Local Fermi liquid at the Kondo fixed point: a quantum-dot transistor

1. MODEL AND CLAIM

Model system: a gated semiconductor dot between two metallic leads. One spin-degenerate orbital holds one electron; the gate sits at the particle-hole symmetric point.

Conventions
• One combination of lead states couples to the dot: the channel. The orthogonal combination decouples.
• ε: energy from the Fermi level, Zeeman energy excluded. σ = ±1: spin.
• ρ: channel density of states per spin, constant near ε = 0.
• f(ε) = 1/(exp(ε/kBT) + 1), f′ = df/dε.
• B couples to the total spin with one g factor. h = gμB·B/2, so spin σ has Zeeman energy −σh.
• "imp": value with the dot minus value of the bare channel. γ = C/T.
• TK is defined by the zero-temperature susceptibility χ_imp = (gμB)²/(4kBTK).
• Fixed point: the dot spin is bound in a singlet, and the channel phase shift at ε = 0 is π/2.

Claim, to second order in T/TK:

  R_W = (χ_imp/χ_host)/(γ_imp/γ_host) = 2
  G(T)/G(0) = 1 − (π⁴/16)(T/TK)²

The same ratio holds for the resistivity r(T)/r(0) of a metal in which dilute, independent Kondo spins are the only scatterers.

2. FROM SCATTERING TO CONDUCTANCE

Let S(ε) be the amplitude for an electron to leave in its incoming channel, spin and energy. Put

  A(ε) = [1 − Re S(ε)]/2.

For one orbital with energy-independent lead widths ΓL, ΓR, the Meir-Wingreen formula gives the linear conductance

  G(T) = (2e²/h_P) · 4ΓLΓR/(ΓL + ΓR)² · ∫ (−f′) A(ε) dε,

with h_P Planck's constant. At the fixed point S = −1, hence A = 1.

Dilute spins: isotropic scattering gives a rate 1/τ(ε) ∝ A(ε). The Boltzmann equation then gives 1/r ∝ ∫ (−f′)/A dε. Write A = 1 − X, with X of second order in ε and T, and ⟨X⟩ = ∫ (−f′) X dε. Then

  r(T)/r(0) = 1/⟨1/(1 − X)⟩ = 1 − ⟨X⟩ + fourth order.

This equals G(T)/G(0) to second order. It remains to find X.

3. ROUTE A: PHASE SHIFTS AND QUASIPARTICLE COLLISIONS

A1. Expansion
Let δn_σ be the change in the number of spin-σ quasiparticles from the ground state. To first order,

  δ_σ(ε) = π/2 + αε − φ δn_(−σ).

Equal spins have no contact term, by the Pauli principle.

A2. Shift of the Fermi level
The channel is flat, and the Kondo coupling brings in no level of fixed absolute energy. Raising the filling of both spins by η therefore gives the same problem with a new energy origin. The phase shift at the new Fermi level must again be π/2. With ε = η and δn_(−σ) = ρη:

  αη − φρη = 0  ⇒  φρ = α.

A3. Susceptibility
In the field, spin σ fills levels up to ε = σh, and δn_(−σ) = −σρh. At that edge

  δ_σ = π/2 + ασh + φρσh = π/2 + 2ασh.

Friedel's sum rule gives N_imp,σ = δ_σ/π. Hence N↑ − N↓ = 4αh/π, and

  χ_imp = (gμB/2)(N↑ − N↓)/B = (gμB)²α/π.

The definition of TK fixes α = π/(4kBTK).

A4. Heat capacity and Wilson ratio
Particle-hole symmetry keeps the thermal average of δn_σ at zero, so φ adds nothing to the heat capacity at first order. The extra density of states per spin is (1/π)dδ/dε = α/π. The Sommerfeld formula gives

  γ_imp = (π²/3)kB² · 2α/π = 2πkB²α/3.

The bare channel has χ_host = (gμB)²ρ/2 and γ_host = 2π²kB²ρ/3. So

  χ_imp/χ_host = 2α/(πρ),  γ_imp/γ_host = α/(πρ),  R_W = 2.

A5. Interaction strength
Unfold the channel into a ring of length L on which electrons run one way at speed v. The level spacing is 2πħv/L = 1/ρ, so one round trip takes L/v = 2πħρ.

A phase shift δ = π/2 + δ̃ changes the quantisation rule to kL + 2δ̃ = 2πn, with k measured from the fixed-point levels. Each level moves by −δ̃/(πρ). The φ term thus raises a spin-σ level by φ δn_(−σ)/(πρ). This is the mean-field shift of a contact repulsion between opposite spins with matrix element

  V = φ/(πρ) = α/(πρ²).

A6. Collision rate
Process: (ε, σ) + (ε₁, −σ) → (ε₂, σ) + (ε₃, −σ). The retarded amplitude of a fermion is damped by loss plus filling, so the golden rule gives

  W = (2π/ħ)V²ρ³ J(ε),
  J = ∫∫∫ δ(ε + ε₁ − ε₂ − ε₃) [f₁(1 − f₂)(1 − f₃) + (1 − f₁)f₂f₃] dε₁dε₂dε₃.

Evaluate J in units kBT = 1. Set s = ε + ε₁ = ε₂ + ε₃. At fixed s, integration over ε₂ gives

  ∫ (1 − f₂)(1 − f₃) dε₂ = s/(1 − e⁻ˢ),  ∫ f₂f₃ dε₂ = s/(eˢ − 1).

Adding the two terms with their weights f₁ and 1 − f₁:

  J(ε) = ∫ s [1/(eˢ − 1) + f(s − ε)] ds.

• At ε = 0 the bracket is 1/sinh s, so J(0) = ∫ s/sinh s ds = π²/2.
• dJ/dε = ∫ s[−f′(s − ε)] ds = ε.

With units restored,

  J(ε) = [ε² + (πkBT)²]/2.

A7. Scattering amplitude
The electron meets the dot once per round trip. The probability of an inelastic event in one pass is

  P = W · 2πħρ = 4π²V²ρ⁴J = 2α²[ε² + (πkBT)²].

Hence |S| = 1 − P/2 to second order. Particle-hole symmetry makes the phase of −S odd in ε, so that phase has no term of order ε² or T². Thus

  S = −(1 − P/2) exp(2iαε),
  Re S = −1 + 2α²ε² + α²[ε² + (πkBT)²],
  A(ε) = 1 − (α²/2)[3ε² + (πkBT)²].

A8. Thermal average
With ∫ (−f′)ε² dε = (πkBT)²/3,

  G(T)/G(0) = 1 − (α²/2)[(πkBT)² + (πkBT)²] = 1 − (παkBT)² = 1 − (π⁴/16)(T/TK)².

Shares of the drop: the elastic part α²ε² averages to one third of (παkBT)². The inelastic part P/4 averages to two thirds.

ε/kBT runs from 0 to 5 in the plot of 1 − A(ε) and its elastic and inelastic parts, all in units of (παkBT)²; in these units the second-order curves are the same for every T small against TK. At the Fermi level the whole reduction is inelastic. The two parts are equal at ε = πkBT, and above this energy the elastic part is the larger.

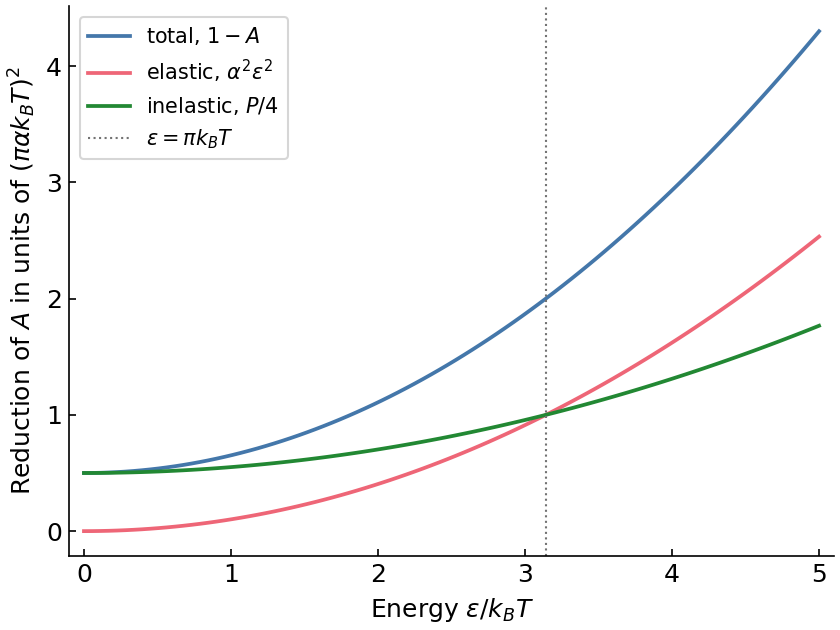

4. ROUTE B: BOSONS AND A SPIN DELAY

B1. Bosonised channel
Unfold the channel: electrons come in at x < 0, pass the dot at x = 0 and leave at x > 0, all at speed v. The fixed point multiplies the outgoing field by −1. Take this sign out of the field and restore it in B6.

Write ψ_σ ∝ exp[i(φ_c + σφ_s)/√2], where φ_c and φ_s are independent charge and spin bosons with

  [φ_a(x), φ_b(y)] = iπ δ_ab sgn(x − y).

The densities are

  n↑ + n↓ = (√2/2π)∂φ_c,  n↑ − n↓ = (√2/2π)∂φ_s.

B2. Operators allowed at the dot
Requirements: spin rotation symmetry, charge conservation, particle-hole symmetry.
• Dimension 1: ∂φ_c is odd under particle-hole exchange; the spin current is a vector. Both are barred.
• Dimension 2: (∂φ_c)² and the square of the spin current remain. By the Sugawara identity the latter is proportional to (∂φ_s)².
• Dimension 3: the scalars are odd under particle-hole exchange or are total derivatives. A total derivative is a commutator with the free Hamiltonian and leaves S unchanged at first order.

The dot's charge is frozen, so the impurity has no charge susceptibility. This sets the coefficient of (∂φ_c)² to zero. What is left is a local change of the spin-boson speed, spread over a short region around x = 0:

  H = (ħ/4π) ∫ [v(∂φ_c)² + u(x)(∂φ_s)²] dx,  u = v outside the region.

The equation of motion is ∂φ_s/∂t = −u(x) ∂φ_s/∂x. Spin crosses the region later than charge by

  a = ∫ (1/u − 1/v) dx.

B3. Susceptibility
Add the Zeeman term −h(√2/2π)∫ ∂φ_s dx. H is quadratic, so the field shifts the mean to the minimum:

  ∂φ_s = √2·h/(ħu),  n↑ − n↓ = h/(πħu).

Subtract the value for u = v and integrate: N↑ − N↓ = ha/(πħ). So

  χ_imp = (gμB)²a/(4πħ),

and the definition of TK gives a = πħ/(kBTK).

B4. Heat capacity
On a ring with traversal time τ_r = ∫ dx/u the modes are ω = 2πm/τ_r, m = 1, 2, … For kBTτ_r/ħ ≫ 1 the sum over m becomes an integral:

  E = (τ_r/2π) ∫₀^∞ ħω/(exp(ħω/kBT) − 1) dω = πkB²T²τ_r/(12ħ),
  γ = πkB²τ_r/(6ħ).

The dot adds a to τ_r of the spin boson: γ_imp = πkB²a/(6ħ).

B5. Wilson ratio
Let τ₀ be the traversal time of the bare ring. Its spin susceptibility comes from one boson, its heat capacity from two:

  χ_imp/χ_host = a/τ₀,  γ_imp/γ_host = a/(2τ₀),  R_W = 2.

B6. Electron amplitude
Let κ = πkBT/ħ. With the common travel time removed, the thermal function ⟨ψ(t)ψ†(0)⟩ of the free channel is proportional to

  Q(t) = κ/sinh[κ(t − i0)].

Charge and spin bosons have equal free Hamiltonians and enter ψ with equal weight. Each contributes Q^(1/2). Across the dot the spin factor arrives late by a:

  ⟨ψ_out(t)ψ_in†(0)⟩ ∝ −Q(t)^(1/2) Q(t − a)^(1/2).

Expand in a. The first-order term is −aQ′/2. For the second order use Q′² = Q⁴ + κ²Q² and Q″ = 2Q³ + κ²Q:

  Q^(1/2)(Q^(1/2))″ = Q″/2 − Q′²/(4Q) = (3Q″ − κ²Q)/8.

So the product is

  Q^(1/2)(t) Q^(1/2)(t − a) = Q − (a/2)Q′ + (a²/16)(3Q″ − κ²Q) + …

Transform with ∫ dt exp(iεt/ħ). Moving the contour to Im t = −ħ/(2kBT) turns sinh into cosh, so every term is smooth there. A time derivative becomes −iε/ħ. In equilibrium the function across the dot and the free one carry the same factor 1 − f(ε) (the Kubo-Martin-Schwinger condition). Their ratio is therefore S:

  S(ε) = −{1 + iεa/(2ħ) − (a²/16ħ²)[3ε² + (πkBT)²]}.

B7. Conductance
From A = (1 − Re S)/2,

  A(ε) = 1 − (a²/32ħ²)[3ε² + (πkBT)²].

The average of 3ε² over −f′ is (πkBT)². Hence

  G(T)/G(0) = 1 − (a²/16ħ²)(πkBT)² = 1 − (π⁴/16)(T/TK)².

Comparison: the two amplitudes agree term by term when a = 4ħα, which the two expressions for χ_imp also require.

5. NUMBERS FOR THE MODEL DOT

Take T = 0.2 K, an assumed TK = 4 K and an assumed width ratio ΓL/ΓR = 3.

• Phase-shift slope: α = 2.28 per meV.
• Spin delay: a = 6.00 ps.
• Impurity heat capacity: γ_imp·T = 0.0822 kB.
• Coefficient: π⁴/16 = 6.09.
• Drop of the conductance from its zero-temperature value: 1.52 %.
• G(0) = 0.750 and G(T) = 0.7386, in units of 2e²/h_P.

The width ratio sets G(0) and cancels in G(T)/G(0). These values belong to the model dot.

6. WHAT EACH ROUTE ASSUMES

Both routes
• A spin-½ dot with its spin fully screened by one channel; a flat channel density of states.
• Particle-hole symmetry and a frozen dot charge.
• kBT and |ε| small against kBTK; S is kept to second order.
• A weak field that couples to the total spin.
• For G: linear response, one orbital, energy-independent lead widths. For r: dilute, independent Kondo spins that scatter isotropically and are the only scatterers.

Route A
• Low excitations are quasiparticles in one-to-one correspondence with free electrons, with a phase shift analytic in ε and δn.
• The phase shift at the Fermi level does not change when filling and energy origin move together. This ties φ to α.
• The interaction acts at one point, so the V read from energy shifts also governs collisions. The golden rule then gives the loss to order α².

Route B
• The fixed point is a free channel with a sign change, and symmetry selects the operators at the dot.
• The missing charge susceptibility removes the charge operator. This takes the place of φρ = α.
• The leading operator may be spread over a short length; the result depends on it through the delay a.
• Equilibrium enters through the thermal function Q. Inelastic loss follows from the separate arrival of charge and spin.